# Unpinning field of a charged domain wall held by trapped charge

A head-to-head domain wall carries positive bound charge and attracts electrons. Electrons that sit in traps cannot follow the wall, so they pull it back when an applied field tries to move it. This page derives the field at which the wall breaks free. For a planar wall at mid-film, coincident with an immobile sheet of charge $-\sigma$ per unit area, that field is

$$E_u=\frac{\sigma}{2\varepsilon_0\varepsilon_f},$$

whatever the bound charge of the wall. Here $\varepsilon_f$ is the relative permittivity of the film with the wall held fixed. We find the field in the film, build the free energy at fixed voltage, and ask when the pinned position stops being a minimum.

## Premises and conventions

We use SI units. Charges, energies and forces are per unit area of the film. The results hold under the following premises.

1. **Geometry.** The film fills $-d/2<x<d/2$ and is laterally infinite. Ideal metal electrodes touch it directly. A source holds the left electrode at potential $V$ and the right one at zero. The applied field is $E_a=V/d$, positive along $+x$.

2. **Domains.** The spontaneous polarisation $P$ is $+P_s$ to the left of the wall and $-P_s$ to the right, with $P_s>0$ fixed. In each domain $D=\varepsilon E+P$, where $\varepsilon=\varepsilon_0\varepsilon_f$ is a constant that contains the static electronic and ionic response. The two domains have the same free energy density at zero field, and no new domains nucleate.

3. **Wall.** The wall is a rigid plane of zero thickness at $x=u$. Its bound charge is the drop of $P$ across it, $\sigma_b=2P_s$.

4. **Travelling electrons.** A fixed charge $-\sigma_m$ of untrapped electrons is attached to the wall and moves with it. The net moving charge is $q=\sigma_b-\sigma_m$, and we require $q>0$. A bare wall is the case $\sigma_m=0$.

5. **Trapped electrons.** A sheet of zero thickness and charge $-\sigma$, with $\sigma>0$, is fixed at $x=s$. It neither gains nor loses electrons. The film contains no other free charge. Mid-film pinning means $s=0$.

6. **Motion.** The non-electrostatic energy of the wall and its electrons does not depend on $u$. The wall moves quasi-statically at fixed temperature in the direction of decreasing free energy, without thermal activation.

## Step 1: The field in the film

Gauss's law says that $dD/dx$ is the free charge density. Inserting $D=\varepsilon E+P$ and moving $dP/dx=-\sigma_b\,\delta(x-u)$ to the right-hand side gives

$$\varepsilon\frac{dE}{dx}=q\,\delta(x-u)-\sigma\,\delta(x-s). \tag{1}$$

This equation is linear, so we solve it for one sheet and superpose. Let $g(x,x')$ be the potential at $x$ of a unit sheet at $x'$ with both electrodes grounded. It is linear in $x$ on each side of the sheet, continuous at the sheet and zero at $x=\pm d/2$. By Gauss's law its slope drops by $1/\varepsilon$ at $x'$. The function with these properties is

$$g(x,x')=\frac{(d/2+x_<)(d/2-x_>)}{\varepsilon d}=\frac{d}{4\varepsilon}-\frac{|x-x'|}{2\varepsilon}-\frac{xx'}{\varepsilon d}, \tag{2}$$

where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x'$. The second form follows by multiplying out, with $x_>-x_<=|x-x'|$.

The two sheets together produce the potential

$$\phi_s(x)=q\,g(x,u)-\sigma\,g(x,s).$$

The source adds the uniform field $E_a$. The total field $E=E_a-d\phi_s/dx$ is therefore

$$E(x)=E_a+\frac{q}{\varepsilon}\left[\frac{\operatorname{sgn}(x-u)}{2}+\frac{u}{d}\right]-\frac{\sigma}{\varepsilon}\left[\frac{\operatorname{sgn}(x-s)}{2}+\frac{s}{d}\right]. \tag{3}$$

In each bracket, the first term is the field of an isolated sheet and the second is the uniform field of the charge it induces on the electrodes. Each bracket integrates to zero across the film, so $\int E\,dx=V$, as premise 1 demands.

## Step 2: The free energy at fixed voltage

Within a domain, the free energy density changes by $E\,dD=\varepsilon E\,dE$. It therefore equals $\varepsilon E^2/2$ plus a constant, and by premise 2 the constant is the same in both domains.

When the wall moves, the charge $Q$ on the left electrode changes and the source does work $V\,dQ$. The quantity that decreases in a spontaneous motion at fixed $V$ is the free energy of film and source together:

$$G=\int_{-d/2}^{d/2}\frac{\varepsilon E^2}{2}\,dx-VQ. \tag{4}$$

**The field term.** Insert $E=E_a-d\phi_s/dx$ and expand the square. The cross term is proportional to $\phi_s(d/2)-\phi_s(-d/2)$, which is zero. Integrate the term in $(d\phi_s/dx)^2$ by parts. The boundary terms vanish because $\phi_s$ is zero at the electrodes, and Eq. (1) turns the remainder into $[q\phi_s(u)-\sigma\phi_s(s)]/2$. Since $g$ is symmetric in its arguments,

$$\int_{-d/2}^{d/2}\frac{\varepsilon E^2}{2}\,dx=\frac{\varepsilon E_a^2d}{2}+\frac{q^2}{2}g(u,u)-q\sigma\,g(u,s)+\frac{\sigma^2}{2}g(s,s). \tag{5}$$

**The source term.** The charge on the left electrode equals $D$ just inside the film, where $P=+P_s$. Equation (3) gives

$$Q=\varepsilon E_a+P_s+q\left(\frac{u}{d}-\frac12\right)-\sigma\left(\frac{s}{d}-\frac12\right). \tag{6}$$

The part of $-VQ$ that depends on $u$ is thus $-qE_au$.

**The sum.** Insert Eq. (2) into Eq. (5), add the source term, and collect everything independent of $u$ into $G_0$:

$$G(u)=G_0-qE_au+\frac{q\sigma}{2\varepsilon}|u-s|+\frac{q\sigma\,us}{\varepsilon d}-\frac{q^2u^2}{2\varepsilon d}. \tag{7}$$

The term in $E_a$ drives the wall. The term in $|u-s|$ is a V-shaped well centred on the trapped sheet. The last two terms are the interaction of the wall with the electrode charge induced by the trapped sheet and by the wall itself.

## Step 3: The force on the wall

For $u\ne s$, the force along $+x$ is

$$p(u)=-\frac{dG}{du}=q\left[E_a+\frac{qu-\sigma s}{\varepsilon d}-\frac{\sigma}{2\varepsilon}\operatorname{sgn}(u-s)\right]. \tag{8}$$

The bracket is the mean of the values that Eq. (3) takes on the two sides of the wall, because the terms $\pm q/2\varepsilon$ cancel in that mean. The force is therefore the net moving charge times the mean field at the wall. The direct attraction of the trapped sheet has magnitude $q\sigma/2\varepsilon$ at any separation, and it reverses sign as the wall crosses the sheet.

## Step 4: The unpinning field

Put the trapped sheet at mid-film, $s=0$. Equation (7) becomes

$$G(u)-G(0)=-qE_au+\frac{q\sigma}{2\varepsilon}|u|-\frac{q^2u^2}{2\varepsilon d}. \tag{9}$$

This function has a corner at $u=0$, so we test stability with the one-sided forces. From Eq. (8),

$$p(0^+)=q\left(E_a-\frac{\sigma}{2\varepsilon}\right),\qquad p(0^-)=q\left(E_a+\frac{\sigma}{2\varepsilon}\right).$$

The wall is pushed back from both sides when $p(0^+)<0$ and $p(0^-)>0$. Since $q>0$, these two conditions together read $|E_a|<\sigma/2\varepsilon$. Within this window $u=0$ is a local minimum, and the wall stays on the sheet.

At the edge of the window the linear terms of Eq. (9) cancel on one side. The negative quadratic term then makes $G$ fall on that side, and the minimum is lost. The wall separates from the sheet once $|E_a|$ exceeds

$$\boxed{E_u=\frac{\sigma}{2\varepsilon_0\varepsilon_f}} \tag{10}$$

and the corresponding voltage is $V_u=E_ud$.

The wall charge has dropped out for two reasons. The driving force and the pinning force are both proportional to $q$. The force from the wall's own induced charge is proportional to $q^2$, but it vanishes at mid-film. Hence $E_u$ is independent of $\sigma_b$, of $\sigma_m$ and of the thickness $d$.

## Step 5: Consequences

**Above the threshold.** For $s=0$ and $u>0$, Eq. (8) reads

$$p(u)=q(E_a-E_u)+\frac{q^2u}{\varepsilon d}. \tag{11}$$

If $E_a>E_u$, this force is positive and grows with $u$. The released wall meets no further equilibrium and travels to the right electrode, leaving the film polarised along $+x$.

**Below the threshold.** For $0\le E_a<E_u$, the force in Eq. (11) vanishes at a maximum of $G$. Its position $u^*$, and its height from Eq. (9), are

$$u^*=\frac{\varepsilon d}{q}(E_u-E_a),\qquad \Delta G=G(u^*)-G(0)=\frac{\varepsilon d}{2}(E_u-E_a)^2. \tag{12}$$

At zero field $u^*=\sigma d/2q$, so the maximum lies inside the film throughout this field range if $\sigma<q$. Under that condition the barrier to rigid displacement is independent of the wall charge, while its distance from the sheet varies as $1/q$.

**Fields in the domains.** With $u=s=0$, Eq. (3) gives the fields to the left and right of the wall:

$$E_L=E_a-\frac{q-\sigma}{2\varepsilon},\qquad E_R=E_a+\frac{q-\sigma}{2\varepsilon}. \tag{13}$$

At $E_a=E_u$ they are $E_L=(2\sigma-q)/2\varepsilon$ and $E_R=q/2\varepsilon$. The field $E_R$ opposes the spontaneous polarisation of the right domain, so Eq. (10) requires premise 2 to hold up to that field, which is $P_s/\varepsilon$ for a bare wall. If $q>2\sigma$, then $E_L<0<E_R$ throughout the pinning window. The field on both sides then pushes electrons towards the wall, consistent with premise 4.

**A sheet away from mid-film.** For general $s$, setting Eq. (8) to zero at $u=s^+$ and at $u=s^-$ gives the thresholds for motion to the right and to the left:

$$E_\pm=\pm\frac{\sigma}{2\varepsilon}-\frac{(q-\sigma)\,s}{\varepsilon d}. \tag{14}$$

The window keeps its half-width $E_u$, but its centre shifts along the field axis. This shift is an imprint field. It depends on the wall charge and vanishes if $s=0$ or $q=\sigma$.

## Numerical illustration: a head-to-head wall in BaTiO₃

Take a model film of tetragonal BaTiO₃ with its polar axis along $x$ and the trapped sheet at mid-film. One unit cell covers an area $a^2$ of the wall, with $a$ = 3.994 Å (compiled value at 300 K, listed by Wikipedia). The remaining parameters are assumed, so the results belong to the model:

- thickness $d$ = 100 nm;
- spontaneous polarisation $P_s$ = 0.25 C/m²;
- static relative permittivity at fixed wall position $\varepsilon_f$ = 50;
- travelling electron charge of magnitude $\sigma_m$ = 0.46 C/m²;
- $n_t$ = 0.01 trapped electrons per cell area.

With $e$ the elementary charge, the trapped sheet has $\sigma=n_te/a^2$. The electrons together compensate 94 % of the bound charge, and 2.1 % of them are trapped.

| Quantity | Formula | Value |
|---|---|---|
| Bound charge | $\sigma_b=2P_s$ | 0.500 C/m² |
| Net moving charge | $q=\sigma_b-\sigma_m$ | 0.0400 C/m² |
| Trapped charge | $\sigma=n_te/a^2$ | 0.0100 C/m² |
| Unpinning field | Eq. (10) | 113 kV/cm |
| Left-domain field at threshold | Eq. (13) | −225 kV/cm |
| Right-domain field at threshold | Eq. (13) | 452 kV/cm |
| Barrier position at zero field | Eq. (12) | 12.6 nm |
| Barrier height at zero field | Eq. (12) | 2.85 mJ/m² |

These values satisfy $q>2\sigma$, so the barrier lies inside the film and the travelling electrons are pushed towards the pinned wall from both sides.

The V-shaped well at the trapped sheet tilts with increasing field until it no longer holds the wall, as the curves of Eq. (9) show for this film with $q$ = 0.0400 C/m² and $\sigma$ = 0.0100 C/m². The barrier, 2.85 mJ/m² high and 12.6 nm from the sheet at zero field, has a quarter of that height and lies at half that distance when $E_a=E_u/2$. It vanishes at $E_a=E_u$, and at higher fields $G$ falls steadily through $u=0$.

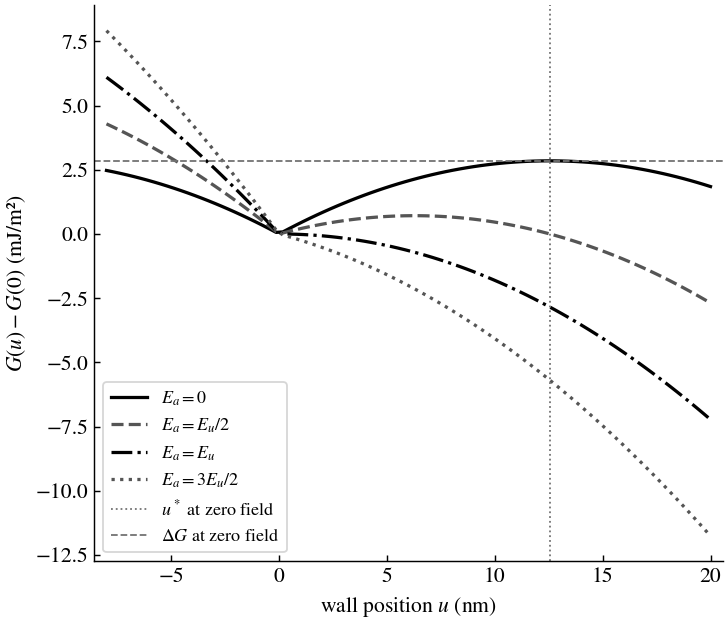

Removing the travelling electrons would multiply $q$ by 12.5 and move the zero-field barrier to 1.00 nm from the sheet. Under the same premises the threshold would be unchanged: in both cases the wall leaves the trapped sheet at $E_u$ = 113 kV/cm, that is, at $V_u$ = 1.13 V across the film.